# How many random walks does a contact need?

Two metal half-spaces touch through a circular hole of radius $a$ in an insulating screen. Electrons follow classical paths with mean free path $l$, and the screen reflects specularly. $R_S$ and $R_M$ are the ballistic and diffusive resistances.

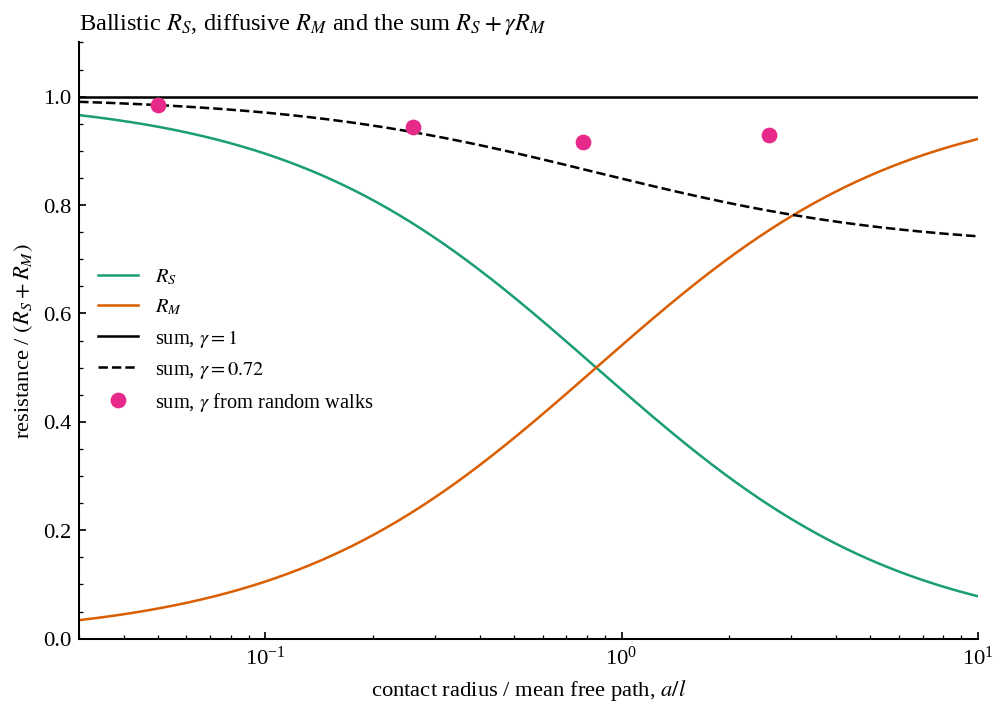

The magenta points give the contact resistance $R$ from random walks that trace electrons backwards from the hole. If a fraction $P$ of walks ends on the side opposite to its launch, then

$$\frac{R_S}{R}=1-2P .$$

Suppose that $N$ independent walks are scored only by their final side. About how large must $N$ be for a 1 % standard error in $R$ at the **rightmost magenta point**?

- **A.** $2.3\times10^3$
- **B.** $9.3\times10^3$
- **C.** $1.7\times10^4$
- **D.** $1.3\times10^5$

## Answer: D

Divide the height of the teal curve below the point by the height of the point itself. The common normalization cancels, leaving $q=R_S/R\approx0.27$, so $P=(1-q)/2\approx0.365$.

The standard error of $P$ is $\sqrt{P(1-P)/N}$. Carried through $R=R_S/(1-2P)$, it becomes

$$\frac{\sigma_R}{R}=\frac{2}{q}\sqrt{\frac{P(1-P)}{N}}=\sqrt{\frac{1/q^2-1}{N}} .$$

Setting this to 0.01 gives $N\approx1.3\times10^5$.

**Why the others fail**

- **A** makes the absolute error of $P$ equal to 0.01. The error in $R$ is then about 7 %.
- **B** makes the absolute error of $1-2P$ equal to 0.01, but that difference is itself only $q$. The error in $R$ is nearly 4 %.
- **C** gives $P$ a relative error of 1 %. Subtracting $2P$ from 1 enlarges it to nearly 3 % in $R$.

The setting $N$ therefore has to follow the teal-to-magenta ratio. Repeat the reading at the leftmost point: the same precision there takes less than a hundredth as many walks. Towards the diffusive side, launches to the two sides nearly forget where they began, and $R$ rests on the small difference that survives.